# Poisson–Boltzmann theory as a variational principle, and the work of capacitive mixing

**Problem.** A charged surface is in contact with a 1:1 electrolyte.

(a) Derive the Poisson–Boltzmann equation by minimising a mean-field free energy over the ion densities.
(b) Construct a local functional of the potential and prove that the solution maximises it.
(c) Solve the equation for a planar electrode.
(d) Find the free energy per area at constant charge and at constant potential.
(e) Find the work of a cycle that charges the electrode in a concentrated solution and discharges it in a dilute one.
(f) Evaluate this work for model NaCl solutions of 500 mM and 20 mM.

## Premises and conventions

SI units are used, $e>0$ is the elementary charge, $k$ is Boltzmann's constant, and the temperature $T$ is fixed. The results hold under the following premises.

1. The solvent is a uniform linear dielectric whose relative permittivity $\varepsilon$ is independent of field and salt concentration. It fills a region $V$ bounded by a surface $S$.
2. The ions are points of charge $q_\pm=\pm e$ with number densities $n_\pm(\mathbf r)$. Their entropy is that of an ideal gas. Their interaction energy is the electrostatic energy of the mean charge density $\rho=e(n_+-n_-)$ together with the surface charge. This is the mean-field premise.
3. Ions are exchanged with a reservoir in which each species has density $n_0$ and the potential is zero. Ionic and surface charge add up to zero. Far from $S$, the densities and potentials approach their reservoir values fast enough for all integrals to converge and for surface terms at infinity to vanish.
4. The surface carries a charge $\sigma$ per area, and there is no field behind it. Ions neither cross it nor bind to it. The unit normal $\boldsymbol\nu$ points from $S$ into the liquid.

Each pair of densities $n=(n_+,n_-)$, in equilibrium or not, determines a potential $\psi_n$ through Gauss's law:

$$\varepsilon\varepsilon_0\nabla^2\psi_n=-\rho\quad\text{in }V,\qquad -\varepsilon\varepsilon_0\,\boldsymbol\nu\cdot\nabla\psi_n=\sigma\quad\text{on }S. \tag{1}$$

Multiply the first equation by any function $\phi$ that decays as in premise 3, and integrate by parts. The outward normal of $V$ is $-\boldsymbol\nu$, so

$$\varepsilon\varepsilon_0\int_V\nabla\phi\cdot\nabla\psi_n\,dV=\int_V\rho\,\phi\,dV+\int_S\sigma\phi\,dS. \tag{2}$$

## (a) Minimisation over the densities

**The functional.** An ideal gas of species $i$ has the free energy density $kTn_i[\ln(n_i\Lambda_i^3)-1]$, where the length $\Lambda_i$ does not depend on density. The reservoir therefore fixes the chemical potential $\mu_i=kT\ln(n_0\Lambda_i^3)$. Subtract $\mu_in_i$ to form the grand potential density, and measure it from its reservoir value $-n_0kT$. The length $\Lambda_i$ cancels, leaving $kT\,h(n_i,n_0)$ with

$$h(a,b)=a\ln\frac ab-a+b. \tag{3}$$

Since $\partial h/\partial a=\ln(a/b)$ and $\partial^2h/\partial a^2=1/a>0$, the function $h$ is zero at $a=b$ and positive for $a\ne b$.

Adding the field energy $U$ gives

$$\mathcal F[n]=kT\sum_{i=\pm}\int_V h(n_i,n_0)\,dV+U,\qquad U=\frac{\varepsilon\varepsilon_0}{2}\int_V|\nabla\psi_n|^2\,dV. \tag{4}$$

This is a grand potential with respect to the ions, taken at prescribed surface charge. It vanishes for an uncharged surface in a uniform solution. Equilibrium at given $\sigma$, $n_0$ and $T$ is its minimum.

**The variation.** Equations (1) are linear, so (2) also holds for the changes $\delta\psi_n$, $\delta\rho$ and $\delta\sigma$. Choosing $\phi=\psi_n$ in that relation gives

$$\delta U=\varepsilon\varepsilon_0\int_V\nabla\psi_n\cdot\nabla\delta\psi_n\,dV=\int_V\psi_n\,\delta\rho\,dV+\int_S\psi_n\,\delta\sigma\,dS.$$

With $\delta\rho=\sum_iq_i\,\delta n_i$, the whole variation is

$$\delta\mathcal F=\sum_i\int_V\left[kT\ln\frac{n_i}{n_0}+q_i\psi_n\right]\delta n_i\,dV+\int_S\psi_n\,\delta\sigma\,dS. \tag{5}$$

At fixed $\sigma$ the last term is absent, and neutrality requires $\sum_i\int_V q_i\,\delta n_i\,dV=0$. Stationarity then makes the bracket equal to $\lambda q_i$, with a constant Lagrange multiplier $\lambda$. The bracket tends to zero far from $S$, so $\lambda=0$. Writing $\psi$ for the potential of the stationary densities $n^{\rm eq}$, we obtain the Boltzmann distributions

$$n_\pm^{\rm eq}=n_0\exp\left(\mp\frac{e\psi}{kT}\right). \tag{6}$$

Their charge density is $-2en_0\sinh(e\psi/kT)$. Inserting it in (1) gives the **Poisson–Boltzmann equation** and its boundary condition:

$$\boxed{\varepsilon\varepsilon_0\nabla^2\psi=2en_0\sinh\frac{e\psi}{kT},\qquad -\varepsilon\varepsilon_0\,\boldsymbol\nu\cdot\nabla\psi=\sigma\ \text{ on }S.} \tag{7}$$

Part (b) proves that this stationary point is the global minimum of $\mathcal F$.

## (b) The local functional and its maximum

The functional $\mathcal F$ is nonlocal in the densities, because $\psi_n$ at one point depends on the charge everywhere. To obtain a local functional, introduce a trial potential $\phi$ that decays as in premise 3 but need not satisfy (1).

**Step 1: the field energy.** Start from the identity

$$|\nabla\psi_n|^2=|\nabla(\psi_n-\phi)|^2+2\nabla\phi\cdot\nabla\psi_n-|\nabla\phi|^2.$$

Integrate it and use (2) for the cross term:

$$U=\frac{\varepsilon\varepsilon_0}{2}\int_V\left[|\nabla(\psi_n-\phi)|^2-|\nabla\phi|^2\right]dV+\int_V\sum_iq_in_i\phi\,dV+\int_S\sigma\phi\,dS. \tag{8}$$

**Step 2: the entropy.** Define the Boltzmann densities of the trial potential, $m_i=n_0\exp(-q_i\phi/kT)$. Then $q_i\phi=kT\ln(n_0/m_i)$, and (3) gives

$$kT\,h(n_i,n_0)+q_in_i\phi=kT\,h(n_i,m_i)-kT(m_i-n_0). \tag{9}$$

Summed over both species, the last term is $-2n_0kT[\cosh(e\phi/kT)-1]$.

**Step 3: collection of terms.** Insert (8) and (9) in (4). The terms that do not contain the densities $n_i$ form the local functional

$$\boxed{I[\phi]=\int_V\left\{-\frac{\varepsilon\varepsilon_0}{2}|\nabla\phi|^2-2n_0kT\left[\cosh\frac{e\phi}{kT}-1\right]\right\}dV+\int_S\sigma\phi\,dS.} \tag{10}$$

The remaining terms give

$$\mathcal F[n]-I[\phi]=\frac{\varepsilon\varepsilon_0}{2}\int_V|\nabla(\psi_n-\phi)|^2\,dV+kT\sum_i\int_Vh(n_i,m_i)\,dV\ \ge 0. \tag{11}$$

**Step 4: the two extrema.** Both integrands in (11) are non-negative. The difference vanishes if and only if $\phi=\psi_n$ and $n_i=m_i$, and these two conditions together are (6) and (7). A solution of (7) therefore satisfies $\mathcal F[n^{\rm eq}]=I[\psi]$. Call this common value $F$. Applying (11) once with $n=n^{\rm eq}$ and once with $\phi=\psi$ gives

$$\boxed{I[\phi]\le I[\psi]=F=\mathcal F[n^{\rm eq}]\le\mathcal F[n].} \tag{12}$$

The first inequality is strict for $\phi\ne\psi$ and the second for $n\ne n^{\rm eq}$, so the solution is unique. It **minimises** $\mathcal F$ over densities and **maximises** $I$ over potentials. Trial densities give an upper bound on the equilibrium free energy, and trial potentials give a lower bound.

**Direct check.** Replace $\phi$ by $\phi+\eta$ in (10). After an integration by parts, the term linear in $\eta$ is

$$\delta I=\int_V\left[\varepsilon\varepsilon_0\nabla^2\phi-2en_0\sinh\frac{e\phi}{kT}\right]\eta\,dV+\int_S\left[\sigma+\varepsilon\varepsilon_0\,\boldsymbol\nu\cdot\nabla\phi\right]\eta\,dS.$$

Requiring it to vanish for every $\eta$ returns both equations (7). The quadratic term is

$$-\frac12\int_V\left[\varepsilon\varepsilon_0|\nabla\eta|^2+\frac{2n_0e^2}{kT}\,\eta^2\cosh\frac{e\phi}{kT}\right]dV,$$

which is negative for every nonzero $\eta$, in agreement with (12).

## (c) The planar double layer

Let the liquid fill $z>0$ in front of a metal electrode with uniform $\sigma$. Profiles depend on $z$ alone, and integrals are taken per unit area. Define the reduced potential $y$ and the inverse Debye length $\kappa$ by

$$y=\frac{e\psi}{kT},\qquad \kappa^2=\frac{2n_0e^2}{\varepsilon\varepsilon_0kT}. \tag{13}$$

The surface values are $\psi_0=\psi(0)$ and $y_0=e\psi_0/kT$. Equation (7) becomes $y''=\kappa^2\sinh y$. Multiply by $y'$ and integrate from infinity, where $y$ and $y'$ vanish:

$$\tfrac12y'^2=\kappa^2(\cosh y-1)=2\kappa^2\sinh^2\frac y2. \tag{14}$$

For a decaying potential $y'$ and $y$ have opposite signs, which selects the root

$$y'=-2\kappa\sinh\frac y2. \tag{15}$$

Since $dy/[2\sinh(y/2)]=d\ln|\tanh(y/4)|$, a second integration gives

$$\tanh\frac y4=\tanh\frac{y_0}{4}\,\exp(-\kappa z). \tag{16}$$

The boundary condition $\sigma=-\varepsilon\varepsilon_0(kT/e)\,y'(0)$ and (15) give the Grahame relation

$$\boxed{\sigma=\sigma^*\sinh\frac{e\psi_0}{2kT},\qquad \sigma^*=\frac{2\varepsilon\varepsilon_0\kappa kT}{e}=\frac{4n_0e}{\kappa}=\sqrt{8\varepsilon\varepsilon_0n_0kT}.} \tag{17}$$

Its inverse is

$$\psi_0=\frac{2kT}{e}\operatorname{arsinh}\frac{\sigma}{\sigma^*}. \tag{18}$$

Thus the solution used in (12) exists for every $\sigma$, and $\psi_0$ increases strictly with $\sigma$.

## (d) Free energies per area

**Constant charge.** By (12), the equilibrium free energy per area $f$ is the value of (10) at the solution. In dimensional form, (14) reads

$$\frac{\varepsilon\varepsilon_0}{2}\psi'^2=2n_0kT(\cosh y-1)=4n_0kT\sinh^2\frac y2.$$

The two volume terms of (10) are therefore equal, and

$$f=\sigma\psi_0-8n_0kT\int_0^\infty\sinh^2\frac y2\,dz.$$

Change the variable from $z$ to $y$ by means of (15):

$$\int_0^\infty\sinh^2\frac y2\,dz=\frac1{2\kappa}\int_0^{y_0}\sinh\frac y2\,dy=\frac1\kappa\left(\cosh\frac{y_0}2-1\right). \tag{19}$$

Hence

$$\boxed{f=\sigma\psi_0-\frac{8n_0kT}{\kappa}\left[\cosh\frac{e\psi_0}{2kT}-1\right].} \tag{20}$$

To express $f$ through $\sigma$, use (18) together with $8n_0kT/\kappa=2kT\sigma^*/e$ and $\sigma^*\cosh(y_0/2)=\sqrt{\sigma^2+\sigma^{*2}}$:

$$f(\sigma)=\frac{2kT}{e}\left[\sigma\operatorname{arsinh}\frac{\sigma}{\sigma^*}-\sqrt{\sigma^2+\sigma^{*2}}+\sigma^*\right]. \tag{21}$$

In equilibrium the bracket in (5) vanishes, so a change of charge at fixed $n_0$ gives $df=\psi_0\,d\sigma$. Differentiating (21) confirms this, because the derivative is (18). Since $f(0)=0$,

$$f(\sigma)=\int_0^\sigma\psi_0(\tilde\sigma)\,d\tilde\sigma, \tag{22}$$

which is the reversible work of charging.

**Constant potential.** Connect the electrode to a source that holds it at a prescribed potential $\psi_0$. In delivering the charge $\sigma$ per area, the source loses the energy $\sigma\psi_0$. The free energy of double layer and source together is $f(\sigma)-\sigma\psi_0$, and $\sigma$ is now free to adjust:

$$g(\psi_0)=\min_\sigma\,[f(\sigma)-\sigma\psi_0]. \tag{23}$$

The stationarity condition $df/d\sigma=\psi_0$ is (17). It gives a minimum because $d^2f/d\sigma^2>0$ by (18). At this minimum $dg=df-\psi_0\,d\sigma-\sigma\,d\psi_0=-\sigma\,d\psi_0$, and $g(0)=0$. Integrating (17) gives

$$\boxed{g(\psi_0)=-\int_0^{\psi_0}\sigma(\tilde\psi)\,d\tilde\psi=-\frac{8n_0kT}{\kappa}\left[\cosh\frac{e\psi_0}{2kT}-1\right],\qquad f=g+\sigma\psi_0.} \tag{24}$$

This charging integral agrees with (20), which was obtained by integrating over space. For a charged electrode, (22) gives $f>0$ and (24) gives $g<0$. To leading order in $y_0$, $\cosh(y_0/2)-1=y_0^2/8$ and $\sigma=\varepsilon\varepsilon_0\kappa\psi_0$, so that $f=-g=\tfrac12\varepsilon\varepsilon_0\kappa\psi_0^2$ to that order.

**Dependence on concentration.** By (6), $n_++n_--2n_0=4n_0\sinh^2(y/2)$. With (19) and (17), the excess number of ions per area is

$$\Gamma=\int_0^\infty(n_++n_--2n_0)\,dz=\frac{\sqrt{\sigma^2+\sigma^{*2}}-\sigma^*}{e}. \tag{25}$$

For $\sigma>0$ the square root lies between $\sigma^*$ and $\sigma+\sigma^*$, so $0<\Gamma<\sigma/e$.

Because $\sigma^*\propto\sqrt{n_0}$, we have $n_0\,\partial/\partial n_0=\tfrac12\sigma^*\,\partial/\partial\sigma^*$. Applied to (21) at fixed $\sigma$, this gives $n_0\,\partial f/\partial n_0=-kT\,\Gamma$. With $d\mu=kT\,dn_0/n_0$ for the change in chemical potential of either species,

$$df=\psi_0\,d\sigma-\Gamma\,d\mu. \tag{26}$$

## (e) Work of the mixing cycle

The cell consists of two identical planar electrodes with charges $\pm\sigma$. Each is taken to have its own semi-infinite double layer, and every step is quasi-static. By (18) the electrode potentials relative to the bulk solution are $\pm\psi_0$, so the cell voltage is $2\psi_0$. Both electrodes contribute equally, since $f$ and $g$ are even functions.

Let $W$ be the electrical work delivered per cycle and per unit area of one electrode. Since $f$ returns to its initial value, (26) gives

$$W=-\oint\psi_0\,d\sigma=-\oint\Gamma\,d\mu=\oint\mu\,d\Gamma. \tag{27}$$

The electrical work thus equals the net chemical work supplied by the ions that the double layer takes up and releases.

The subscripts H and L denote the solutions of high and low density, $n_{\rm H}>n_{\rm L}$.

**Exchange at constant charge.** The cycle has four steps.

1. Charge the electrode in solution H from zero to $\sigma_1>0$, where its potential is $\psi_1$. By (22) this costs $f_{\rm H}(\sigma_1)$.
2. Open the circuit and dilute the solution to L. No charge flows, so no electrical work is done. Since $\sigma^*$ falls, (18) shows that the potential rises to a value $\psi_2>\psi_1$.
3. Discharge the electrode in solution L. This returns $f_{\rm L}(\sigma_1)$.
4. Restore solution H at zero charge, with no electrical work.

The net work is

$$\boxed{W_\sigma=f_{\rm L}(\sigma_1)-f_{\rm H}(\sigma_1)=kT\int_{n_{\rm L}}^{n_{\rm H}}\Gamma(\sigma_1,n_0)\,\frac{dn_0}{n_0}.} \tag{28}$$

The second form follows from (26). The limits $0<\Gamma<\sigma_1/e$ then give

$$0<W_\sigma<\frac{\sigma_1kT}{e}\ln\frac{n_{\rm H}}{n_{\rm L}}. \tag{29}$$

**Exchange at constant potential.** Keep step 1, but leave the source connected at $\psi_1$ during the dilution. By (17) the charge falls to $\sigma_2=\sigma_1\sqrt{n_{\rm L}/n_{\rm H}}$, which returns the work $\psi_1(\sigma_1-\sigma_2)$ to the source. The discharge in solution L returns $f_{\rm L}(\sigma_2)$. The net work is

$$W_\psi=[f_{\rm L}(\sigma_2)-\sigma_2\psi_1]-[f_{\rm H}(\sigma_1)-\sigma_1\psi_1].$$

Each bracket is a constant-potential free energy, so (24) gives

$$\boxed{W_\psi=g_{\rm L}(\psi_1)-g_{\rm H}(\psi_1)=\frac{2kT}{e}\,(\sigma^*_{\rm H}-\sigma^*_{\rm L})\left[\cosh\frac{e\psi_1}{2kT}-1\right].} \tag{30}$$

**Comparison.** In solution L the minimum in (23) lies at $\sigma_2\ne\sigma_1$, so $g_{\rm L}(\psi_1)<f_{\rm L}(\sigma_1)-\sigma_1\psi_1$. Subtracting $g_{\rm H}(\psi_1)=f_{\rm H}(\sigma_1)-\sigma_1\psi_1$ gives $W_\psi<W_\sigma$. For the same charging step, exchange at constant charge delivers more work.

## (f) Numerical illustration

Model the two NaCl solutions as fully dissociated electrolytes obeying premises 1–4, at $T$ = 300 K and with an assumed relative permittivity $\varepsilon$ = 80. The numbers below are results of this model. The molar concentrations $c$ are 500 mM and 20 mM, where 1 mM = 1 mol/m³ and $n_0=N_{\rm A}c$ with Avogadro's constant $N_{\rm A}$. Each electrode is charged in the concentrated solution to a potential of magnitude $\psi_1$ = 50 mV.

The thermal voltage is $kT/e$ = 25.85 mV, so $e\psi_1/kT$ = 1.934. Equation (17) gives $\sigma_1$ = 0.0946 C/m².

| Quantity | Equation | Solution H | Solution L |
|---|---|---|---|
| $n_0$ (m⁻³) | $N_{\rm A}c$ | 3.01 × 10²⁶ | 1.20 × 10²⁵ |
| $\kappa^{-1}$ (nm) | (13) | 0.436 | 2.18 |
| $\sigma^*$ (C/m²) | (17) | 0.0841 | 0.0168 |
| $\psi_0$ at charge $\sigma_1$ (mV) | (18) | 50.0 | 125.5 |
| $f(\sigma_1)$ (mJ/m²) | (21) | 2.533 | 7.776 |
| $\sigma$ at potential $\psi_1$ (C/m²) | (17) | 0.0946 | 0.0189 |
| $g(\psi_1)$ (mJ/m²) | (24) | -2.196 | -0.439 |

With exchange at constant potential, (30) is the difference of the two entries in the last row: $W_\psi$ = 1.76 mJ/m².

With exchange at constant charge, dilution raises the electrode potential by 75.5 mV. Charging costs 2.533 mJ/m² and discharging returns 7.776 mJ/m², so (28) gives

**$W_\sigma$ = 5.24 mJ/m² per cycle for each electrode.**

This is 2.98 times $W_\psi$, and a fraction 0.666 of the upper bound (29), which is 7.87 mJ/m². A model cell with two electrodes of area $A$ each delivers $2AW_\sigma$, or 10.5 mJ per cycle for each square metre of $A$.

As the charge $\sigma$ grows, the electrode potential (18), plotted at $T$ = 300 K and $\varepsilon$ = 80, rises faster in solution L (20 mM) than in solution H (500 mM). Each cycle climbs the lower curve to $(\sigma_1,\psi_1)$, crosses to the upper curve along the vertical line (constant charge) or the horizontal line (constant potential), and returns along it to the origin. By (27) the work is the enclosed area: $W_\sigma$ is the whole area between the curves up to $\sigma_1$, and $W_\psi$ is only the part of it below $\psi_1$.

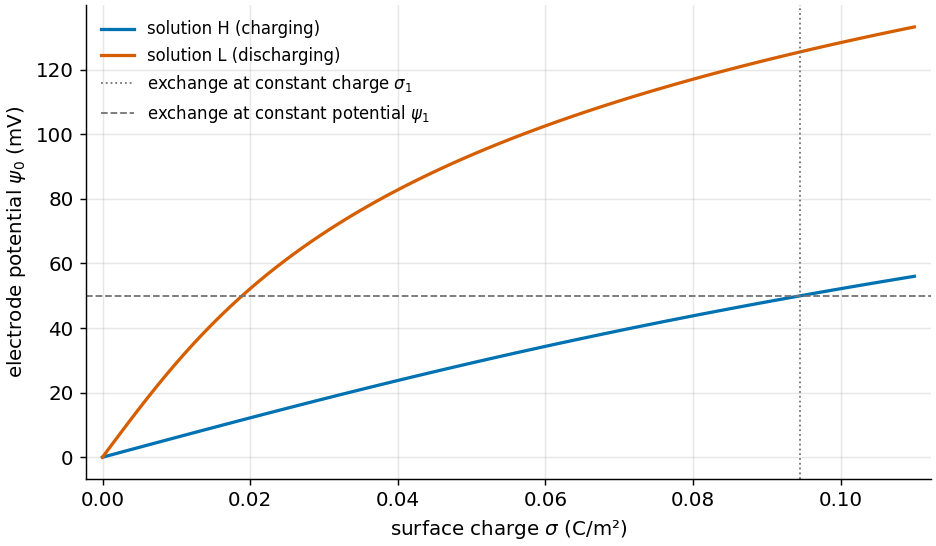

